# The water film left behind a confined meniscus

## Setting and claim

**Student:** A wafer slides under an immersion hood and drags a film out of the water in the gap. Why should the thickness of that film depend on a wall far above it?

**Lecturer:** The gap fixes the suction in the liquid behind the meniscus, and the suction decides how much of the dragged liquid is pulled back. First the conventions. The wafer is the plane $z=0$ and the flat underside of the hood is $z=H$. In the frame of the hood the wafer moves at speed $V$ toward negative $x$. Liquid fills the gap at large positive $x$ and leaves a flat film of thickness $h_\infty$ at large negative $x$. The flow is steady and two-dimensional, so fluxes and energies are per unit width. Subscripts $x$ and $z$ denote derivatives.

The liquid is incompressible and Newtonian, with viscosity $\eta$, density $\rho$ and constant surface tension $\gamma$, and it does not slip on the wafer. The gas exerts no shear and a uniform pressure, which we take as zero. The wafer is fully wetted, so the meniscus runs into the film without a contact line. At the hood the meniscus ends at an angle $\theta_t$, measured through the liquid, with $0\le\theta_t<\pi$. We drop gravity and inertia and work to leading order in the small capillary number $\mathrm{Ca}=\eta V/\gamma$. The result to be derived is

$$h_\infty=K\,\frac{H\,\mathrm{Ca}^{2/3}}{1+\cos\theta_t},\tag{1}$$

with $K=$ 1.34.

## First route: stresses and matched curvatures

**Student:** The liquid is moving. How can you know the shape of the meniscus before you know the flow?

**Lecturer:** On the scale of the gap, viscous stresses are of order $\eta V/H$ and capillary pressures of order $\gamma/H$. Their ratio is $\mathrm{Ca}$, so at leading order the pressure there is uniform. The Young–Laplace law then makes the meniscus a circular arc of some radius $R$, with the gas on its concave side. Suppose the film thin compared with $R$ and $H$, so that the arc meets the wafer tangentially. Let $\varphi$ be the angle through which the tangent has turned from there. The height rises by $dz=R\sin\varphi\,d\varphi$, and the arc reaches the hood at $\varphi=\pi-\theta_t$. Hence

$$H=\int_0^{\pi-\theta_t}R\sin\varphi\,d\varphi=R\,(1+\cos\theta_t).\tag{2}$$

**Student:** Then the pressure is $-\gamma/R$ behind the arc and zero in the flat film. You cannot join those two in a liquid at rest.

**Lecturer:** Between them lies a transition region in which viscous flow carries the pressure difference. Take the slope of its surface $h(x)$ to be small. The Stokes equations then reduce to the lubrication equations: the pressure $p$ is independent of $z$, and the horizontal velocity $u$ obeys

$$\eta\,u_{zz}=p_x,\qquad p=-\gamma h_{xx}.$$

With $u=-V$ on the wafer and $u_z=0$ at the free surface, the velocity and the flux are

$$u=-V+\frac{p_x}{\eta}\left(\frac{z^2}{2}-hz\right),\qquad q=\int_0^h u\,dz=-Vh+\frac{\gamma h^3h_{xxx}}{3\eta}.$$

In a steady state $q$ is the same at every $x$, and in the flat film it is $-Vh_\infty$. Therefore

$$h^3h_{xxx}=3\,\mathrm{Ca}\,(h-h_\infty).\tag{3}$$

Put $h=h_\infty y$ and $x=\ell\xi$, with $\ell=h_\infty(3\,\mathrm{Ca})^{-1/3}$. With primes for derivatives in $\xi$,

$$y'''=\frac{y-1}{y^3}.\tag{4}$$

**Student:** A third-order equation has three free constants. How can it give one answer?

**Lecturer:** Near the flat film write $y=1+\varepsilon$, so that $\varepsilon'''=\varepsilon$ to first order. The solutions are $e^{\lambda\xi}$ with $\lambda^3=1$. The two complex roots have real part $-1/2$, so their modes grow as $\xi\to-\infty$ and must be absent. That fixes two constants. If the remaining mode $e^{\xi}$ had a negative amplitude, (4) would keep $y'$, $y''$ and $y'''$ negative, and the film would thin instead of rising to the meniscus. A positive amplitude can be made equal to 1 by shifting the origin of $\xi$. One profile is left.

To continue it, insert $\varepsilon=e^{\xi}+a_2e^{2\xi}+a_3e^{3\xi}+\dots$ into $\varepsilon'''=\varepsilon-3\varepsilon^2+6\varepsilon^3-\dots$. Comparing coefficients gives $8a_2=a_2-3$ and $27a_3=a_3-6a_2+6$, so

$$y=1+e^{\xi}-\frac37e^{2\xi}+\frac{30}{91}e^{3\xi}+\dots\tag{5}$$

**Student:** That is growing exponentially. Why should it ever fit a circle?

**Lecturer:** For $y>1$, equation (4) makes $y'''$ positive. So $y''$ is positive and increasing, and $y$ grows at least quadratically. Then $y'''<y^{-2}$ is integrable, and $y''$ tends to a finite limit $C$: the profile acquires a constant curvature.

To find $C$, start from (5) at $y=$ 1.02 and advance by 14 steps of length $3/4$ in $\xi$. Each step uses the Taylor polynomial of degree eight, whose coefficients follow by differentiating (4). The end values are $y_e=$ 17.3, $y_e'=$ 4.37 and $y_e''=$ 0.635. The remaining rise of $y''$ is $\int y'''\,dy/y'$, in which we evaluate the slope with the curvature held at its end value:

$$C\approx y_e''+\int_{y_e}^{\infty}\frac{(y-1)\,dy}{y^3\sqrt{y_e'^2+2y_e''\,(y-y_e)}}.$$

The integral adds 0.0083, which gives $C=$ 0.643.

**Student:** You have sent $y$ to infinity in an equation that needs small slopes.

**Lecturer:** The thickness can be large compared with $h_\infty$ while the slope is still small. For large $y$ we have $\tfrac12y'^2\approx Cy$, or $\tfrac12h_x^2\approx\kappa h$, with the curvature

$$\kappa=\frac{Ch_\infty}{\ell^2}=\frac{C\,(3\,\mathrm{Ca})^{2/3}}{h_\infty}.$$

Near its foot the arc has $h\approx R\varphi^2/2$ and $h_x\approx\varphi$, so $\tfrac12h_x^2\approx h/R$, which is small for $h\ll R$. Both descriptions hold in the range $h_\infty\ll h\ll R$, and they agree there if $\kappa=1/R$. Thus

$$h_\infty=C\,R\,(3\,\mathrm{Ca})^{2/3}.\tag{6}$$

The ratio $h_\infty/R$ vanishes as $\mathrm{Ca}\to0$, so the common range exists and the film is thin, as we supposed. Inserting $R$ from (2) gives (1), with $K=3^{2/3}C=$ 1.34.

## Second route: energy and dissipation

**Student:** That rested on a circle, a stress balance and a numerical march. Can you reach (1) without any of the three?

**Lecturer:** Treat the liquid in the gap as a reservoir at pressure $-P$. At leading order in $\mathrm{Ca}$ the meniscus is in equilibrium with it, so the free energy is stationary when the meniscus is shifted rigidly by a distance $\delta$ toward the liquid. The area of the meniscus does not change, whatever its shape. The film on the wafer lengthens by $\delta$, which costs $\gamma\delta$. A strip of the hood dries, which by Young's law costs $\gamma\cos\theta_t\,\delta$. For a film thin compared with the gap, a volume $H\delta$ passes into the reservoir, which lowers the free energy by $PH\delta$. The sum vanishes if

$$P=\frac{\gamma\,(1+\cos\theta_t)}{H}.\tag{7}$$

**Student:** You left out the surface energy of the wafer, and nothing so far contains the speed.

**Lecturer:** The wafer is covered by liquid before and after the shift, so its energy cancels. The speed enters through dissipation. Go to the frame of the wafer, where a column of thickness $h$ carries a flux $j$ with a velocity $v(z)$ that vanishes at $z=0$. For small slopes the dissipation per unit area is $D=\eta\int_0^h v_z^2\,dz$. Integration by parts and the Cauchy–Schwarz inequality give

$$j=\int_0^h(h-z)\,v_z\,dz,\qquad j^2\le\frac{h^3}{3}\,\frac{D}{\eta}.$$

By Helmholtz's theorem, a flow without inertia has the least dissipation compatible with its constraints. The least value is reached for $v_z\propto h-z$, and it is $D=3\eta j^2/h^3$.

**Student:** That is the cost of a flux. It does not say which flux flows.

**Lecturer:** Onsager's principle does. For isothermal motion with linear friction and no inertia, the flux minimises the rate of change of the free energy plus half the total dissipation. For small slopes the excess surface energy is $F=\tfrac12\gamma\int h_x^2\,dx$. A change $\delta h$ alters it by $\int\mu\,\delta h\,dx$, where $\mu=-\gamma h_{xx}$ is the free energy per unit volume of added liquid. Conservation of volume gives $\dot h=-j_x$, with a dot for the time derivative. So $\dot F=\int\mu_x\,j\,dx$, apart from end terms that a local variation of $j$ leaves unchanged. Minimising

$$\int\left(\mu_x\,j+\frac{3\eta j^2}{2h^3}\right)dx$$

with respect to $j$ gives

$$-\mu_x=\frac{3\eta j}{h^3}.\tag{8}$$

In this frame the profile travels toward positive $x$ at speed $V$, so $\dot h=-Vh_x$. The flat film is at rest, and therefore $j=V(h-h_\infty)$. Across the transition region $\mu$ falls from zero in the film to the reservoir value $-P$. Integrating (8),

$$P=3\eta V\int\frac{h-h_\infty}{h^3}\,dx.\tag{9}$$

The free energy released by each unit of volume that returns to the gap is thus spent on friction.

**Student:** That integral needs the profile, so you will have to march after all.

**Lecturer:** Bounds on the profile will do. Take the thickness to rise monotonically, use $y=h/h_\infty$ as the coordinate, and define $s(y)$ by $h_x^2=(3\,\mathrm{Ca})^{2/3}s$. Then $dx=h_\infty(3\,\mathrm{Ca})^{-1/3}\,dy/\sqrt s$. The upper limit in (9) becomes infinite as $h_\infty/H\to0$, and we obtain

$$P=\frac{\gamma\,(3\,\mathrm{Ca})^{2/3}}{h_\infty}\,J[s],\qquad J[s]=\int_1^\infty\frac{y-1}{y^3\sqrt{s}}\,dy.\tag{10}$$

Since $\mu=-\tfrac12\gamma\,d(h_x^2)/dh$, equation (8) becomes

$$\frac{d^2s}{dy^2}=\frac{2\,(y-1)}{y^3\sqrt s}.\tag{11}$$

The slope and $\mu$ both vanish in the flat film, so $s=ds/dy=0$ at $y=1$. Two integrations turn (11) into $s=T[s]$, where

$$T[s](y)=2\int_1^y\frac{(y-w)(w-1)}{w^3\sqrt{s(w)}}\,dw.$$

**Student:** The unknown is on both sides. Why should I trust an iteration?

**Lecturer:** Because $s$ stands in a denominator and the rest of the integrand is positive, $T$ reverses order. If one function lies above another between 1 and $y$, its image lies below the other's image there. The functional $J$ reverses order too. An upper bound on $s$ therefore yields a lower bound, which yields a new upper bound.

For a starting point, insert $s=A(y-1)^2+B(y-1)^3+\dots$ into (11). The lowest order gives $A=1/\sqrt A$, so $A=1$. The next gives $6B=-6-B$, so $B=-6/7$. Hence $s$ lies below $s_0=(y-1)^2$ just above $y=1$. Define $s_{k+1}=T[s_k]$. The first two integrals are elementary:

$$s_1=\frac{(y-1)^2}{y},\qquad s_2=\frac43\left(y-3+\frac{2}{\sqrt y}\right).$$

**Student:** Your series puts $s$ below $s_0$ near the film. It could cross farther out.

**Lecturer:** Suppose it first meets $s_0$ again at some $y_*>1$. Up to that point $s\le s_0$, hence $s\ge s_1$, hence $s\le s_2$. But

$$\frac{s_2}{s_0}=\frac{4\,(1+2/\sqrt y)}{3\,(1+\sqrt y)^2}$$

equals 1 at $y=1$ and decreases from there. So $s(y_*)<s_0(y_*)$, a contradiction. It follows that the even iterates bound $s$ from above and the odd ones from below, for all $y>1$. The numbers $J[s_k]$ are then lower bounds on $J[s]$ for even $k$ and upper bounds for odd $k$.

The first two are $J[s_0]=\int_1^\infty y^{-3}\,dy=1/2$ and $J[s_1]=\int_1^\infty y^{-5/2}\,dy=2/3$. With $t=y^{-1/2}$ the third is

$$J[s_2]=\sqrt3\int_0^1\frac{t^2(1+t)}{\sqrt{1+2t}}\,dt=\frac{81-8\sqrt3}{105}.$$

Two more applications of $T$, with $J$ evaluated by quadrature, complete the table.

| $k$ | Kind of bound | $J[s_k]$ | $3^{2/3}J[s_k]$ |
|---|---|---|---|
| 0 | lower | 0.5000 | 1.040 |
| 1 | upper | 0.6667 | 1.387 |
| 2 | lower | 0.6395 | 1.330 |
| 3 | upper | 0.6436 | 1.339 |
| 4 | lower | 0.6429 | 1.337 |

Equating the two expressions (7) and (10) for the suction gives

$$h_\infty=3^{2/3}J[s]\,\frac{H\,\mathrm{Ca}^{2/3}}{1+\cos\theta_t}.$$

This is (1), with $K$ between 1.337 and 1.339. To three figures both bounds give 1.34.

**Student:** Put $s=y'^2$ and (11) is just (4). In what sense are the routes independent?

**Lecturer:** They describe the same liquid, so their local equations are equivalent, but the second took no equation or number from the first. The suction came from virtual work instead of geometry, the flux from a minimum principle instead of a stress balance, and the constant from inequalities instead of a march. Comparing them is therefore a check: (2) and (7) give $P=\gamma/R$, and the marched value of $C$ lies between $J[s_4]$ and $J[s_3]$.

## A worked case

**Student:** What does (1) give for a gap of 50 µm, a speed of 50 mm/s and an upper angle of 30°?

**Lecturer:** Represent the water by a model liquid with the assumed values $\eta=$ 0.001 Pa s, $\gamma=$ 0.07 N/m and $\rho=$ 1000 kg/m³, so that the results are the model's. The capillary number is 7.14 × 10⁻⁴. The meniscus radius is 26.8 µm and the suction is 2.61 kPa. The film thickness is

$h_\infty=$ 286 nm,

and the length scale of the transition region is $\ell=$ 2.22 µm. The film carries away a flux $Vh_\infty=$ 0.0143 mm²/s. Doubling the speed multiplies the thickness by 1.59 and this flux by 3.17.

**Student:** Surely a more water-repellent hood would leave less water behind.

**Lecturer:** Equation (7) says the opposite. A larger $\theta_t$ weakens the suction, so less of the dragged liquid is pulled back. With a right angle at the hood, the same gap and speed give 534 nm. At fixed $H$ and $\mathrm{Ca}$ the film is thinnest for $\theta_t=0$, where $R=H/2$.

How much does the angle at the hood matter compared with the speed? The plot shows (1) against $\theta_t$ for the model liquid and $H=$ 50 µm, at $V=$ 50 mm/s and at half and twice that speed. The thickness changes little at small angles, but it doubles between $\theta_t=0$ and a right angle, which is more than the factor 1.59 that comes from doubling the speed.

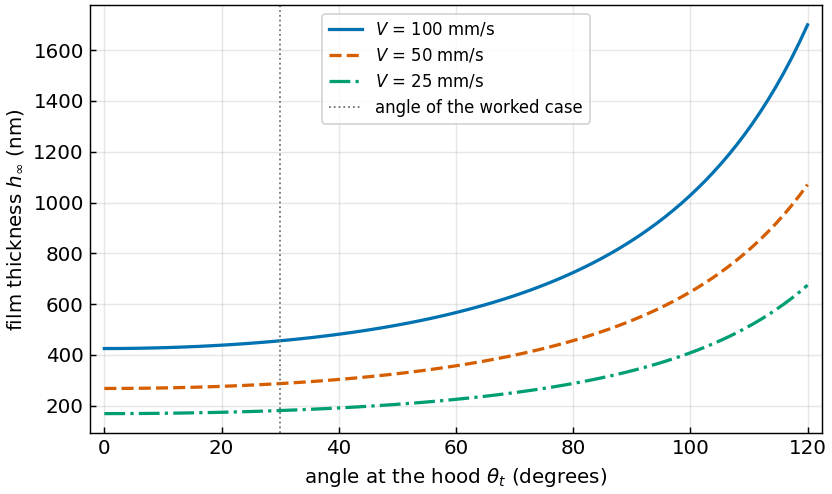

## What each route assumes

**Student:** If both routes share a premise, their agreement cannot test it. Which ones do they share?

**Lecturer:** Both take steady two-dimensional flow of an incompressible Newtonian liquid, no slip on the wafer, constant surface tension and a passive gas. Both take a fully wetted wafer and a meniscus that stays under the flat part of the hood. Both conserve the liquid's volume, which excludes evaporation, and both give the film the energy $\gamma$ per unit area whatever its thickness, which excludes a disjoining pressure.

Both also treat five ratios as small, at fixed $\theta_t$. Gravity and inertia are measured against $P$, which is both the pressure jump at the meniscus and the pressure drop along the transition region. With $g=$ 9.81 m/s², each ratio is below $1/50$ in the worked case.

| Premise | Ratio | Value |
|---|---|---|
| Static meniscus | $\mathrm{Ca}$ | 7.1 × 10⁻⁴ |
| Small slope in the transition region | $(h_\infty/\ell)^2$ | 0.017 |
| Thin film | $h_\infty/H$ | 0.0057 |
| No gravity | $\rho gH/P$ | 1.9 × 10⁻⁴ |
| No inertia | $\rho V^2/P$ | 9.6 × 10⁻⁴ |

**Student:** And where do they differ?

**Lecturer:** The first route uses the local stress conditions at the free surface, the circular shape, and a range of heights in which arc and film share one curvature. It takes $\theta_t$ as a geometric angle, whatever sets it, so it also covers a contact line pinned on the hood if $\theta_t$ is the angle actually formed. It proves that the profile rises monotonically. Its constant rests on a truncated series, finite steps and a curvature held fixed in the last integral.

The second route needs no shape for the meniscus, but its virtual shift requires a uniform hood on which the contact line moves freely, so that $\theta_t$ is Young's angle. It uses the minimum principles of Helmholtz and Onsager, with their premise of isothermal flow without inertia. It assumes a monotonic profile whose squared slope starts as a power series in $y-1$, and a transition region that ends in liquid at equilibrium with the reservoir. Under these premises it encloses $K$ between an upper and a lower bound.